Dear colleague, the photon detection efficiency (PDE) of your silicon single-photon avalanche diode at 650 nm depends on where each photon is absorbed. Here PDE means the probability that a photon striking the sensitive area of an armed diode triggers an avalanche.

\section*{Model and conventions}

Depth $z$ is measured downward from the silicon surface. Light enters at normal incidence, passes once through the silicon and has absorption coefficient $\alpha$. A photon enters the silicon with probability $T$. The p side of the junction lies on top, so the reverse-bias field points toward the surface and drives electrons down and holes up. The multiplication layer is treated as a plane at $z=x_m$, with no absorption of its own.

Pairs created between $x_1$ and $x_2$, where $0<x_1<x_m<x_2$, are collected with certainty. Pairs created above $x_1$ or below $x_2$ recombine and trigger nothing. An electron entering the multiplication plane triggers an avalanche with probability $P_e$, a hole with probability $P_h$.

Each absorbed photon is taken to create one electron--hole pair. The photon energy, 1.91 eV, is consistent with this: it exceeds the silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021) but is less than twice that gap.

For numbers I use a model diode with these assumed parameters: $\alpha=$ 3000 cm$^{-1}$, $x_1=$ 200 nm, $x_m=$ 1000 nm, $x_2=$ 3000 nm, $T=$ 0.7, $P_e=$ 0.8 and $P_h=$ 0.4. The efficiencies below belong to this model.

\section*{A wrong attempt}

The following argument and its answer are wrong. A photon that has entered the silicon is absorbed between $z$ and $z+dz$ with probability $\alpha e^{-\alpha z}\,dz$. Every pair created above $x_m$ sends its electron down to the multiplication plane, and every pair created between $x_m$ and $x_2$ sends its hole up to it. Hence
\begin{equation}
\eta_{\rm wrong}=T\left[P_e\int_0^{x_m}\alpha e^{-\alpha z}\,dz
+P_h\int_{x_m}^{x_2}\alpha e^{-\alpha z}\,dz\right],
\label{eq:faulty}
\end{equation}
which gives
\begin{equation}
\eta_{\rm wrong}=T\left\{P_e\left[1-e^{-\alpha x_m}\right]
+P_h\left[e^{-\alpha x_m}-e^{-\alpha x_2}\right]\right\}.
\label{eq:wrong}
\end{equation}
For the model diode this wrong answer is 23.9\%.

\section*{The symptom}

Equation~(\ref{eq:wrong}) does not contain $x_1$. Now let the collecting region shrink to nothing, with $x_1\to x_m$ from above the plane and $x_2\to x_m$ from below it. No carrier is then collected, so the PDE must vanish. Equation~(\ref{eq:wrong}) instead leaves
\begin{equation}
\eta_{\rm wrong}\to T P_e\left[1-e^{-\alpha x_m}\right],
\end{equation}
which is 14.5\% with the assumed $\alpha$, $x_m$, $T$ and $P_e$. A diode that collects nothing would still count photons.

\section*{The faulty line}

The fault is the lower limit of the first integral in equation~(\ref{eq:faulty}). Starting at $z=0$ assigns the trigger probability $P_e$ to the surface dead layer, $0<z<x_1$, whose pairs recombine. Light is absorbed there, but no avalanche follows.

\section*{The mended derivation}

Write the trigger probability of a pair as a function of the depth at which it is created:
\begin{equation}
P(z)=\left\{\begin{array}{ll}
0, & 0<z<x_1,\\
P_e, & x_1<z<x_m,\\
P_h, & x_m<z<x_2,\\
0, & z>x_2.
\end{array}\right.
\end{equation}
Weighting the absorption probability by $P(z)$ gives
\begin{equation}
\eta=T\int_0^\infty P(z)\,\alpha e^{-\alpha z}\,dz .
\end{equation}
The two intervals with nonzero $P(z)$ contribute
\begin{equation}
\eta=T\left\{P_e\left[e^{-\alpha x_1}-e^{-\alpha x_m}\right]
+P_h\left[e^{-\alpha x_m}-e^{-\alpha x_2}\right]\right\}.
\label{eq:right}
\end{equation}
This vanishes when $x_1$ and $x_2$ both approach $x_m$. It also vanishes as $\alpha\to\infty$ at fixed depths, because all the light is then absorbed in the dead layer. In that second limit the wrong formula tends to $TP_e$.

The absorption coefficient $\alpha$ is varied in the plot of both formulas, with $x_1=$ 200 nm, $x_m=$ 1000 nm, $x_2=$ 3000 nm, $T=$ 0.7, $P_e=$ 0.8 and $P_h=$ 0.4 held fixed. The two curves lie close together for weak absorption. As $\alpha$ grows, the correct PDE passes through a maximum and falls toward zero, while the wrong one keeps rising toward $TP_e$.

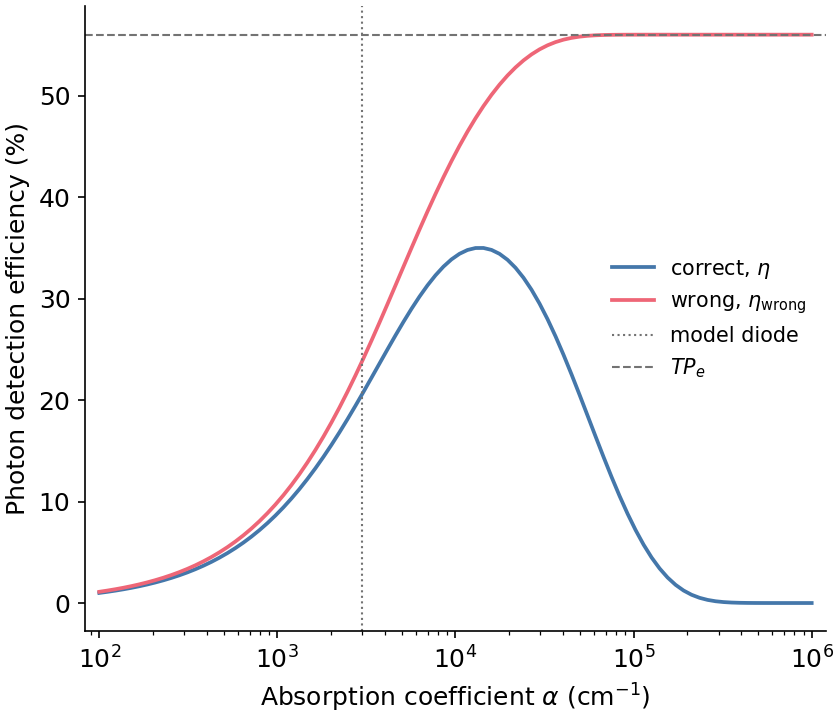

\section*{The size of the error}

Subtracting equation~(\ref{eq:right}) from equation~(\ref{eq:wrong}) leaves the false contribution of the dead layer:
\begin{equation}
\eta_{\rm wrong}-\eta=T P_e\left[1-e^{-\alpha x_1}\right].
\end{equation}
At 650 nm the model diode has a correct PDE of 20.6\%. The slip adds 3.26 percentage points, an overestimate of 15.8\% relative to the correct value.

The slip also distorts a trigger probability extracted from your data. Suppose the diode obeys equation~(\ref{eq:right}), and you fit its PDE with equation~(\ref{eq:wrong}), keeping $T$, $P_h$, $\alpha$, $x_m$ and $x_2$ at their true values. The hole terms cancel, and the fitted electron probability is
\begin{equation}
P_e^{\rm fit}=P_e\,
\frac{e^{-\alpha x_1}-e^{-\alpha x_m}}{1-e^{-\alpha x_m}} .
\end{equation}
For the model diode the fit returns 0.620 instead of 0.8: the dead layer's lost photons are misread as electrons that failed to start an avalanche.